## Optimum pH for palladium anchoring on an amine monolayer

### Problem

An aminopropylsilane monolayer on silicon dioxide is activated in an aqueous palladium(II) bath. The following model describes the equilibrium:

- Each amine site is free ($\mathrm{A}$), protonated ($\mathrm{AH^+}$) or bound to one palladium ion. The sites are identical and independent, and the oxide itself binds no palladium.
- Dissolved palladium is either $\mathrm{Pd^{2+}}$ (with its water ligands) or $\mathrm{PdOH^+}$. Only $\mathrm{Pd^{2+}}$ binds, and only to free amine.
- The solution is ideal, the pH at the surface equals that of the bath, and the equilibrium constants do not depend on pH or coverage.

The total dissolved palladium concentration, which excludes bound palladium, is held at $c$ = 1 mol m⁻³. The assumed model parameters are p$K_a$ = 8 for the protonated amine, p$K_h$ = 3 for palladium hydrolysis, binding constant $K$ = 2 × 10⁵ m³ mol⁻¹ and amine site density $N$ = 2 nm⁻².

Convention: $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm{p}K_i=-\log_{10}(K_i/c^\circ)$, where $h=[\mathrm{H^+}]$ and $c^\circ$ = 1000 mol m⁻³.

Find the pH of greatest palladium coverage, the coverage and areal density there, and the same two quantities at pH 3.

### Solution

**Result.** The fraction $\theta$ of amine sites that carry palladium peaks at

$$\mathrm{pH_{opt}}=\frac{\mathrm{p}K_a+\mathrm{p}K_h}{2},\qquad
\theta_{\max}=\frac{Kc}{Kc+\left(1+\sqrt{K_h/K_a}\right)^2}.$$

**Proof.** Let $\theta_A$ and $\theta_{AH}$ be the fractions of free and protonated sites. The equilibria are

$$K_a=\frac{\theta_A h}{\theta_{AH}},\qquad K_h=\frac{[\mathrm{PdOH^+}]\,h}{[\mathrm{Pd^{2+}}]},\qquad K=\frac{\theta}{\theta_A[\mathrm{Pd^{2+}}]}.$$

The balances $\theta_A+\theta_{AH}+\theta=1$ and $[\mathrm{Pd^{2+}}]+[\mathrm{PdOH^+}]=c$ give

$$\theta_A=\frac{1-\theta}{1+h/K_a},\qquad [\mathrm{Pd^{2+}}]=\frac{c}{1+K_h/h}.$$

Inserting both into $\theta=K\theta_A[\mathrm{Pd^{2+}}]$ and solving for $\theta$ yields

$$\theta=\frac{Kc}{Kc+D},\qquad D=\left(1+\frac{h}{K_a}\right)\left(1+\frac{K_h}{h}\right).$$

At fixed $Kc$, coverage is greatest where $D$ is least. Expanding $D$ and completing the square,

$$D=\left(1+\sqrt{\frac{K_h}{K_a}}\right)^2+\left(\sqrt{\frac{h}{K_a}}-\sqrt{\frac{K_h}{h}}\right)^2.$$

The second square vanishes only at $h=\sqrt{K_aK_h}$. Taking $-\log_{10}(h/c^\circ)$ gives the stated pH, and the first square gives $\theta_{\max}$. ∎

**Numbers.** The constants are

- $K_a=c^\circ 10^{-\mathrm{p}K_a}$ = 1.00 × 10⁻⁵ mol m⁻³
- $K_h=c^\circ 10^{-\mathrm{p}K_h}$ = 1 mol m⁻³

Hence $h_{\mathrm{opt}}=\sqrt{K_aK_h}$ = 0.00316 mol m⁻³, or **pH 5.5**.

The units of $K$ and $c$ cancel in $Kc$ = 2.00 × 10⁵. At the optimum $D$ = 1.01 × 10⁵, so **$\theta_{\max}$ = 0.665**. The areal density of bound palladium is $N\theta_{\max}$ = **1.33 nm⁻²**.

At pH 3, $h$ = 1 mol m⁻³ and $D$ = 2.00 × 10⁵. The coverage is therefore **$\theta$ = 0.500**, and the areal density is **1.00 nm⁻²**.

The optimum pH contains neither $K$ nor $c$: in this model, a change in palladium concentration alters the peak coverage but leaves its pH unchanged.

Completing the square in $D$ fixes the optimum at $h=\sqrt{K_aK_h}$ for every $c$, as the plot of $\theta=Kc/(Kc+D)$ against pH shows for $c$ = 10, 1 and 0.1 mol m⁻³, with p$K_a$ = 8, p$K_h$ = 3 and $K$ = 2 × 10⁵ m³ mol⁻¹ held fixed. The peak rises with concentration, but all three curves have their maximum at the dotted line, pH 5.5.

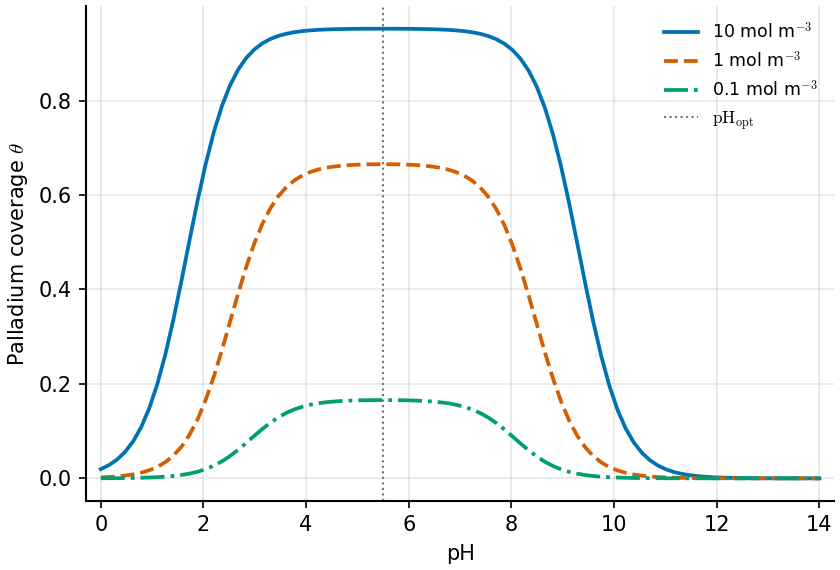

